# Casimir energy with vacuum polarisation: electron loop and muon loop

## Problem

Two parallel, perfectly conducting, infinitely thin plates stand in vacuum at zero temperature, a distance $a$ = 100 nm apart. The plates impose boundary conditions on the photon field alone; electrons and muons pass through them freely. The data are

- $\hbar$ = 1.05457 × 10⁻³⁴ J s and $c$ = 2.99792 × 10⁸ m/s,
- $\alpha$ = 0.00729735, the fine-structure constant at zero momentum transfer,
- $m_e$ = 9.10938 × 10⁻³¹ kg,
- an assumed mass ratio $m_\mu/m_e$ = 207.

Find, to first order in $\alpha$:

1. the energy per area and the pressure without radiative correction;
2. the widening of the gap that reproduces the effect of each lepton loop;
3. the change of energy and pressure due to each loop;
4. the gap $a_*$ at which the muon loop alone gives the same fractional correction as the electron loop gives at $a$.

The energy is counted from infinite separation. The pressure is $P=-\partial(E/A)/\partial a$, so a negative value means attraction.

## Solution: formula and answers

For one lepton of mass $m$ let $ƛ=\hbar/(mc)$ be its reduced Compton wavelength. To first order in $\alpha$ and to leading order in $ƛ/a$,

$$\frac{E}{A}=-\frac{\pi^2\hbar c}{720\,a^3}\left[1-\frac{9\alpha ƛ}{32\,a}\right],\qquad
P=-\frac{\pi^2\hbar c}{240\,a^4}\left[1-\frac{3\alpha ƛ}{8\,a}\right].$$

To this order the bracket is equivalent to replacing $a$ by $a+\delta$ in the uncorrected energy, with

$$\delta=\frac{3}{32}\,\alphaƛ .$$

The corrections of different leptons add. Each is proportional to $1/m$.

Without correction, $E_0/A$ = −4.33 × 10⁻⁷ J/m² and $P_0$ = −13.0 Pa. The loops give:

| Quantity | Electron loop | Muon loop |
|---|---|---|
| $ƛ$ (m) | 3.86 × 10⁻¹³ | 1.87 × 10⁻¹⁵ |
| $\delta$ (m) | 2.64 × 10⁻¹⁶ | 1.28 × 10⁻¹⁸ |
| fractional reduction of $\lvert E/A\rvert$ | 7.93 × 10⁻⁹ | 3.83 × 10⁻¹¹ |
| fractional reduction of $\lvert P\rvert$ | 1.06 × 10⁻⁸ | 5.10 × 10⁻¹¹ |
| $\Delta E/A$ (J/m²) | 3.43 × 10⁻¹⁵ | 1.66 × 10⁻¹⁷ |
| $\Delta P$ (Pa) | 1.37 × 10⁻⁷ | 6.64 × 10⁻¹⁰ |

The gap asked for in part 4 is $a_*$ = 0.483 nm. The muon entries and $a_*$ rest on the assumed mass ratio.

## Derivation

### 1. The photon action

Use Euclidean coordinates $(c\tau,x,y,z)$, all lengths, and wave vectors $k$ in inverse metres. Integrating out a lepton gives a photon action whose quadratic part, divided by $\hbar$ and with the field suitably scaled, is

$$\frac12\int\!\frac{d^4k}{(2\pi)^4}\,A_\mu(-k)\,k^2\,[1-\Pi(k)]\left(\delta_{\mu\nu}-\frac{k_\mu k_\nu}{k^2}\right)A_\nu(k).$$

The one-loop polarisation function, subtracted at $k=0$ so that $\alpha$ is the coupling at zero momentum transfer, is

$$\Pi(k)=\frac{2\alpha}{\pi}\int_0^1\!dx\,x(1-x)\ln\!\left[1+x(1-x)ƛ^2k^2\right].$$

With this sign convention the effective coupling $\alpha/(1-\Pi)$ rises with $k$. By Furry's theorem the next terms of the action are of fourth order in $A$. They carry $e^4$ and contribute to the energy from order $\alpha^2$. The lepton vacuum energy without photon lines does not depend on $a$, because the leptons obey no boundary condition.

### 2. The boundary conditions

On the plates, at $z=0$ and $z=a$, the tangential electric field and the normal magnetic field vanish. Let $p$ be the wave vector along $(c\tau,x,y)$, let $\kappa=|p|$, and let $q$ be the wave number along $z$, so that $k^2=\kappa^2+q^2$. The conditions say that the two components of $(A_\tau,A_x,A_y)$ perpendicular to $p$ vanish on both plates.

For a direction perpendicular to $p$, all propagator terms proportional to $k_\mu k_\nu$ drop out, including the gauge terms. Each of the two components therefore has the scalar propagator

$$G(z)=\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,\frac{e^{iqz}}{k^2[1-\Pi(k)]}.$$

Write the conditions as delta functions with Lagrange multipliers on the plates. The Gaussian integral over $A$, and then over the multipliers, gives a factor $(\det M)^{-1/2}$ per component and per $p$, where

$$M=\begin{pmatrix}G(0)&G(a)\\G(a)&G(0)\end{pmatrix}.$$

The vacuum amplitude over a time $T$ is $e^{-ET/\hbar}$. With two components, and after removal of the part independent of $a$,

$$\frac{E}{A}=\hbar c\int\!\frac{d^3p}{(2\pi)^3}\,\ln\!\left[1-\frac{G(a)^2}{G(0)^2}\right].$$

The integral has the unit m⁻³, and $\hbar c$ has the unit J m, so the result is in J/m².

### 3. The energy without loops

For $\Pi=0$, $G(z)=e^{-\kappa|z|}/(2\kappa)$. Then

$$\frac{E_0}{A}=\frac{\hbar c}{2\pi^2}\int_0^\infty\!d\kappa\,\kappa^2\ln\!\left(1-e^{-2\kappa a}\right)
=-\frac{\hbar c}{8\pi^2a^3}\sum_{n=1}^{\infty}\frac1{n^4}
=-\frac{\pi^2\hbar c}{720\,a^3}.$$

### 4. The loop at coincident points

To first order in $\alpha$, $1/(1-\Pi)=1+\Pi$. The change of $G(0)$ needs the integral

$$\int_0^\infty\!dq\,\frac{\ln[1+b(\kappa^2+q^2)]}{\kappa^2+q^2}=\frac{\pi}{\kappa}\,\operatorname{arsinh}(\kappa\sqrt b),\qquad b=x(1-x)ƛ^2 .$$

To prove it, differentiate with respect to $b$. The left side becomes $\int_0^\infty dq\,[1+b\kappa^2+bq^2]^{-1}=\pi/[2\sqrt{b(1+b\kappa^2)}]$, which is also the derivative of the right side, and both sides vanish at $b=0$. Hence

$$G(0)=\frac{1+s(\kappa)}{2\kappa},\qquad
s(\kappa)=\frac{4\alpha}{\pi}\int_0^1\!dx\,x(1-x)\operatorname{arsinh}\!\left(\kappaƛ\sqrt{x(1-x)}\right).$$

For $\kappaƛ\ll1$ replace $\operatorname{arsinh}u$ by $u$. With

$$\int_0^1\!dx\,[x(1-x)]^{3/2}=\frac{\Gamma(5/2)^2}{\Gamma(5)}=\frac{3\pi}{128},$$

this gives $s=\kappa\delta$, where $\delta=3\alphaƛ/32$.

### 5. The loop between the plates

The change of $G(a)$ follows from $\ln(1+bk^2)/k^2=\int_0^b db'\,(1+b'k^2)^{-1}$. The integral over $q$ gives

$$\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,\frac{e^{iqa}}{1+b'(\kappa^2+q^2)}=\frac{e^{-a\Omega}}{2b'\Omega},\qquad \Omega=\sqrt{\kappa^2+1/b'} .$$

Since $b'\leƛ^2/4$, one has $\Omega\ge2/ƛ$; also $b'\Omega\ge\sqrt{b'}$. Integration over $b'$ and $x$ then yields

$$0\le\Delta G(a)\le\tfrac12\,\delta\,e^{-2a/ƛ}.$$

This change is dropped for $a\ggƛ$; step 7 bounds its effect.

### 6. The corrected energy and pressure

To first order, $G(a)/G(0)=e^{-\kappa a}(1-\kappa\delta)$, which equals $e^{-\kappa(a+\delta)}$ to the same order. The logarithm is thus that of a gap $a+\delta$. Its change is $2\kappa\delta/(e^{2\kappa a}-1)$, so

$$\frac{\Delta E}{A}=\frac{\hbar c\,\delta}{\pi^2}\int_0^\infty\!d\kappa\,\frac{\kappa^3}{e^{2\kappa a}-1}
=\frac{\pi^2\hbar c\,\delta}{240\,a^4}
=\frac{\pi^2\alpha\hbar cƛ}{2560\,a^4}.$$

Relative to $|E_0|/A$ this is $3\delta/a=9\alphaƛ/(32a)$. Differentiation of the sum gives

$$P=-\frac{\pi^2\hbar c}{240\,a^4}\left(1-\frac{4\delta}{a}\right),\qquad \frac{4\delta}{a}=\frac{3\alphaƛ}{8a}.$$

For several leptons $\Pi$ is a sum, and to first order so is $\delta$.

### 7. Bounds on the dropped terms

For $u\ge0$, $u-u^3/6\le\operatorname{arsinh}u\le u$. Inserted in $s(\kappa)$ and integrated over $\kappa$, this shows that the replacement in step 4 overestimates $\Delta E$ by at most the fraction

$$\frac{25\pi^2}{1512}\left(\frac{ƛ}{a}\right)^2 .$$

The bound on $\Delta G(a)$ changes the logarithm by at most $\kappa\delta\,e^{-2a/ƛ}/\sinh(\kappa a)$ in magnitude. With $\int_0^\infty du\,u^3/\sinh u=\pi^4/8$, the resulting fraction of $\Delta E$ is at most $15\,e^{-2a/ƛ}$.

The smallest value of $a/ƛ$ in this problem belongs to the electron loop at $a_*$ and is 1250. There the first bound is 1.0 × 10⁻⁷, and the exponent $2a/ƛ$ in the second is 2500.

## Numerical evaluation

**Part 1.** With $\hbar c$ = 3.162 × 10⁻²⁶ J m and $a$ = 1.00 × 10⁻⁷ m,

$$\frac{E_0}{A}=-\frac{\pi^2\hbar c}{720a^3},\qquad P_0=\frac{3}{a}\,\frac{E_0}{A},$$

which gives −4.33 × 10⁻⁷ J/m² and −13.0 Pa.

**Part 2.** For the electron, $ƛ_e=\hbar/(m_ec)$ = 3.862 × 10⁻¹³ m. Multiplication by $3\alpha/32$ = 6.841 × 10⁻⁴ gives $\delta_e$ = 2.64 × 10⁻¹⁶ m. Division by the assumed mass ratio gives $\delta_\mu$ = 1.28 × 10⁻¹⁸ m. Both loops together widen the gap by 2.655 × 10⁻¹⁶ m, of which the muon supplies the fraction $1/(1+m_\mu/m_e)$ = 0.00481.

**Part 3.** The energy fractions are $3\delta/a$, namely 7.93 × 10⁻⁹ for the electron and 3.83 × 10⁻¹¹ for the muon. The pressure fractions $4\delta/a$ are larger by the factor 4/3. Multiplied by $|P_0|$, they give $\Delta P$ = 1.37 × 10⁻⁷ Pa and 6.64 × 10⁻¹⁰ Pa. Both changes are positive, so each loop weakens the attraction.

**Part 4.** The fraction $9\alphaƛ/(32a)$ depends on mass and gap through $ƛ/a$. Equality of $ƛ_\mu/a_*$ and $ƛ_e/a$ requires

$$a_*=a\,\frac{m_e}{m_\mu},$$

which is 0.483 nm. At $a_*$ the muon loop lowers $|E/A|$ by the fraction 7.93 × 10⁻⁹, while the electron loop lowers it there by 1.64 × 10⁻⁶. The ratio of the two corrections at a common gap remains $m_\mu/m_e$.

The two curves fall as parallel straight lines on logarithmic axes; they show the fractional reduction of $\lvert E/A\rvert$ by each loop against the gap, for the assumed mass ratio 207. The horizontal line marks the electron loop's fraction at $a$ = 100 nm, and the muon curve reaches this value at the vertical line, $a_*$ = 0.483 nm.

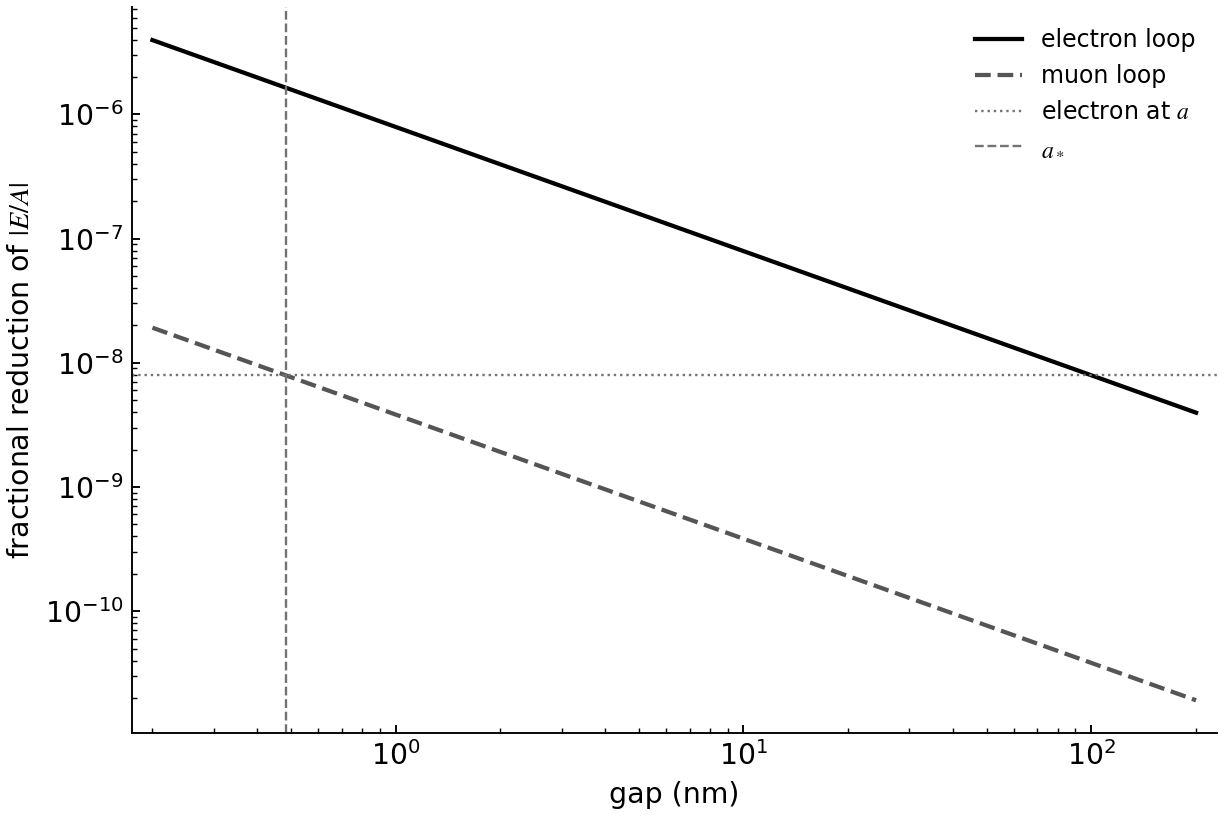

